# Two accommodation coefficients from the ring-down of a sliding plate

## The task

A gold-coated plate slides parallel to itself between two fixed silicon surfaces in water vapour. Find the tangential accommodation coefficients $a_G$ of the gold-coated surface and $a_S$ of the silicon surface, with their uncertainties.

There are two devices. In both, the moving plate is coated with gold on its two large faces.

- **Device S:** both fixed surfaces are silicon.
- **Device G:** both fixed surfaces are coated with the same gold.

The plates are squares of side 400 µm, so the total sliding area, both faces together, is $A=2L^2$. Each moving mass is $M$ = 8.0 × 10⁻¹⁰ kg, each gap is 2 µm, and the resonance frequency is 20 kHz. Gas and walls are at 295 K. The mass of a water molecule is $m$ = 18.015 amu.

The data are decay rates $y$ of the vibration amplitude, which falls as $e^{-yt}$. They are made for this exercise and rounded as data are.

| Pressure (Pa) | $y$, device G (1/s) | $y$, device S (1/s) |
|---|---|---|
| 1 | 0.473 | 0.423 |
| 2 | 0.626 | 0.563 |
| 3 | 0.791 | 0.695 |
| 4 | 0.952 | 0.825 |
| 5 | 1.106 | 0.966 |

Each rate has an independent standard uncertainty $\sigma$ = 0.004 1/s, rounding included. The factor that converts slopes to accommodation coefficients, called $\kappa$ below, has a relative standard uncertainty of 1 %, common to both devices.

## Premises

1. Molecules cross the gap without colliding with each other. For hard spheres of assumed diameter 0.46 nm, the mean free path $k_BT/(\sqrt2\,\pi d^2p)$ at the highest pressure is 433 times the gap.
2. The plate velocity $u$ is constant while a molecule crosses. The product of angular frequency and crossing time, $2\pi f_0\,g/\sqrt{k_BT/m}$ with gap $g$, is 6.81 × 10⁻⁴.
3. The gap is laterally uniform: exchange of molecules at the plate edges and drag on the narrow side faces are left out.
4. Each wall returns as many molecules as it receives, and the flux onto each wall is that of a gas at rest at pressure $p$ and temperature $T$.
5. Damping other than gas damping does not depend on pressure. It may differ between the devices.

## Step 1: gas drag on one face

**Flux.** With number density $n=p/(k_BT)$ and a Maxwell distribution of the normal velocity $v$, the number of molecules reaching unit area per unit time is

$$
\Gamma=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}} .
$$

**Wall rule.** Let $U$ denote the mean tangential velocity of the molecules, weighted by flux. A wall with coefficient $a$ and velocity $u_w$ turns an incoming mean $U_{\rm in}$ into

$$
U_{\rm out}=(1-a)\,U_{\rm in}+a\,u_w ,\qquad 0<a\le1 .
$$

This defines $a$: it is the fraction of the tangential velocity difference between gas and wall that is removed in one impact.

**Two walls.** Wall 1 moves at $u$ and wall 2 is at rest. Without collisions in the gap, what leaves one wall arrives at the other with unchanged tangential velocity. If $U_1$ and $U_2$ are the means of the molecules leaving walls 1 and 2,

$$
U_1=(1-a_1)U_2+a_1u,\qquad U_2=(1-a_2)U_1 .
$$

Substituting the second equation into the first gives

$$
U_1=\frac{a_1u}{1-(1-a_1)(1-a_2)}=\frac{a_1u}{a_1+a_2-a_1a_2},
\qquad U_1-U_2=a_2U_1 .
$$

**Drag.** Wall 1 receives tangential momentum $m\Gamma U_2$ per area and time and gives away $m\Gamma U_1$. The force on it per area is therefore $-m\Gamma(U_1-U_2)$. Writing this as $-(c/A)u$ defines the damping coefficient $c$:

$$
\boxed{\;\frac cA=p\sqrt{\frac{m}{2\pi k_BT}}\;\frac1R,\qquad R=\frac1{a_1}+\frac1{a_2}-1\;}
$$

The gap width has dropped out. An error in the gap, or a difference between the upper and lower gaps, therefore adds nothing to the error budget under these premises.

The denominator of $U_1$ also has a direct reading. After one round trip, a fraction $q=(1-a_1)(1-a_2)$ of the tangential velocity is left, and summing over all round trips gives

$$
\frac1R=a_1a_2\sum_{n=0}^{\infty}q^n .
$$

## Step 2: from drag to decay rate

The underdamped plate with stiffness $K$ obeys $M\ddot x+c_{\rm tot}\dot x+Kx=0$. Its solutions have the amplitude factor $e^{-c_{\rm tot}t/(2M)}$, so $y=c_{\rm tot}/(2M)$. With the pressure-independent part written as $y_0$,

$$
y=y_0+s\,p,\qquad s=\frac{\kappa}{R},\qquad
\kappa=\frac{A}{2M}\sqrt{\frac{m}{2\pi k_BT}} .
$$

Here $\kappa$ = 0.2162 1/(Pa s). The slope $s$ carries the gas damping. A constant offset of the pressure gauge changes $y_0$ and leaves $s$ as it is.

For equal uncertainties, the least-squares slope is

$$
s=\frac{\sum_i(p_i-\bar p)\,y_i}{S},\qquad S=\sum_i(p_i-\bar p)^2 .
$$

| Device | $s$ (1/(Pa s)) | $y_0$ (1/s) | $R=\kappa/s$ |
|---|---|---|---|
| G | 0.1592 | 0.312 | 1.358 |
| S | 0.1348 | 0.290 | 1.604 |

As a check on the straight lines, the sum of all squared residuals divided by $\sigma^2$ is 4.72. Ten readings minus four fitted constants give an expected value of 6, and the result lies below it.

## Step 3: why device S needs a partner

Device S gives one number, $R_S=1/a_G+1/a_S-1$. Exchanging the two coefficients leaves $R_S$ unchanged, so this device cannot tell which surface has which value. It does give a bound. Since $1/a_G\ge1$, it follows that $1/a_S\le R_S$, and the same argument holds with the surfaces exchanged. Both coefficients lie between $1/R_S$ = 0.623 and 1.

Setting the coefficients equal would give $2/(1+R_S)$ = 0.768 for both. Device G replaces this guess by a second equation, $R_G=2/a_G-1$. Solving the pair gives

$$
\boxed{\;a_G=\frac{2}{1+R_G},\qquad a_S=\frac{2}{1+2R_S-R_G}\;}
$$

The readings yield $a_G$ = 0.848 and $a_S$ = 0.702. The equal-coefficient value lies between them.

The silicon coefficient $a_S$ is plotted against the gold coefficient $a_G$ for the pairs that device S allows, with $R_S$ fixed at its measured value 1.604. Along this curve a larger $a_G$ goes with a smaller $a_S$, and the line of equal coefficients meets it at 0.768. The value of $a_G$ from device G selects a different point, at $a_S$ = 0.702.

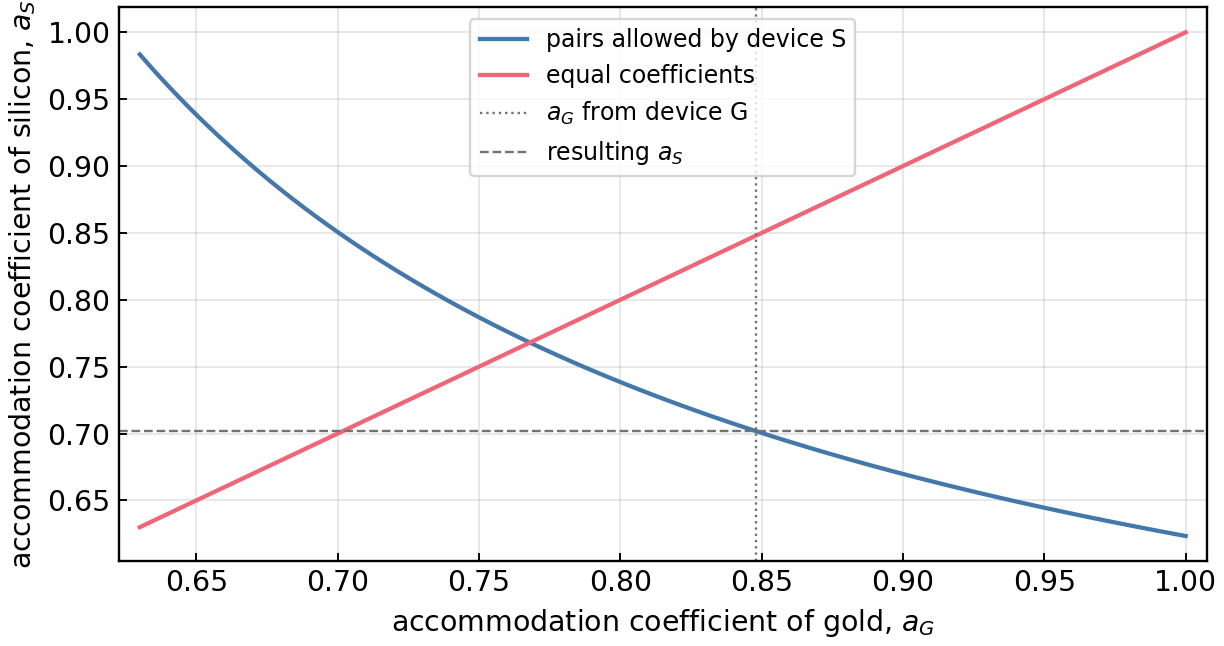

## Step 4: how errors in the data carry through

**Slope errors.** The slope is a weighted sum of the readings with weights $w_i=(p_i-\bar p)/S$. For independent errors its variance is $\sigma^2\sum_iw_i^2=\sigma^2/S$, so

$$
\sigma_s=\frac{\sigma}{\sqrt S} .
$$

This is 0.00126 1/(Pa s) for either device.

**Linear propagation.** Let $\varepsilon_\kappa$, $\varepsilon_G$ and $\varepsilon_S$ be the relative errors of $\kappa$, $s_G$ and $s_S$. From $R=\kappa/s$, to first order,

$$
\delta R_G=R_G(\varepsilon_\kappa-\varepsilon_G),\qquad
\delta R_S=R_S(\varepsilon_\kappa-\varepsilon_S).
$$

Differentiating the boxed solution gives $\delta a_G=-\tfrac12a_G^2\,\delta R_G$ and $\delta a_S=-a_S^2(\delta R_S-\tfrac12\delta R_G)$. Hence

$$
\delta a_G=-\tfrac12a_G^2R_G\,(\varepsilon_\kappa-\varepsilon_G),
$$

$$
\delta a_S=-a_S^2\left[\left(R_S-\tfrac12R_G\right)\varepsilon_\kappa
-R_S\,\varepsilon_S+\tfrac12R_G\,\varepsilon_G\right].
$$

**The common factor.** Inserting $R_G=2/a_G-1$ and $R_S-\tfrac12R_G=1/a_S-\tfrac12$ turns the $\varepsilon_\kappa$ terms into one rule for both surfaces:

$$
\frac{\delta a}{a}=-\left(1-\frac a2\right)\varepsilon_\kappa .
$$

If $\kappa$ is taken too large, both coefficients come out too small. For $0<a\le1$ the relative error of $a$ is at least half that of $\kappa$ and less than the whole of it. A gain error of the pressure gauge acts in the same way, because it multiplies both slopes by one factor and the slopes enter through $\kappa/s$. It is part of the stated uncertainty of $\kappa$, as are the errors of $A$, $M$ and $T$.

**Budget.** The entries are standard uncertainties, and the three sources are independent. The last row is the root of the sum of squares.

| Source | in $a_G$ | in $a_S$ |
|---|---|---|
| $\kappa$ | 0.0049 | 0.0046 |
| slope, device G | 0.0039 | 0.0027 |
| slope, device S | 0 | 0.0074 |
| total | 0.0062 | 0.0091 |

The largest term for gold comes from $\kappa$, and the largest for silicon from the slope of device S. To reduce the total for $a_S$, start with the readings of that device.

**Test of linearity.** Raising $s_S$ by one $\sigma_s$ and solving again shifts $a_S$ by 0.00742. The linear formula gives 0.00741.

**Correlation.** The two results share $\kappa$ and $s_G$. Multiplying the error expressions and averaging gives the covariance

$$
\mathrm{cov}(a_G,a_S)=\tfrac12a_G^2R_G\,a_S^2
\left[\left(R_S-\tfrac12R_G\right)\sigma_\kappa^2-\tfrac12R_G\,\sigma_G^2\right],
$$

where $\sigma_\kappa$ and $\sigma_G$ are the relative standard uncertainties of $\kappa$ and $s_G$. The correlation coefficient is 0.21. It is needed for any quantity that combines the two results, such as their difference:

$$
\sigma^2(a_G-a_S)=\sigma^2(a_G)+\sigma^2(a_S)-2\,\mathrm{cov}(a_G,a_S).
$$

## Result

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $a_G$ | 0.848 | 0.006 |
| $a_S$ | 0.702 | 0.009 |
| $a_G-a_S$ | 0.146 | 0.010 |

The difference exceeds ten times its standard uncertainty, so within the model these readings distinguish the two surfaces. The values follow from made-up readings and are not material data for gold or silicon.

At 5 Pa the gold–silicon pair has a gas damping per sliding area of $c/A$ = 0.00337 Pa s/m. The same number follows from $2Ms_Sp/A$, without separating the two coefficients. For two facing silicon surfaces, $R=2/a_S-1$ gives 0.00292 Pa s/m at the same pressure.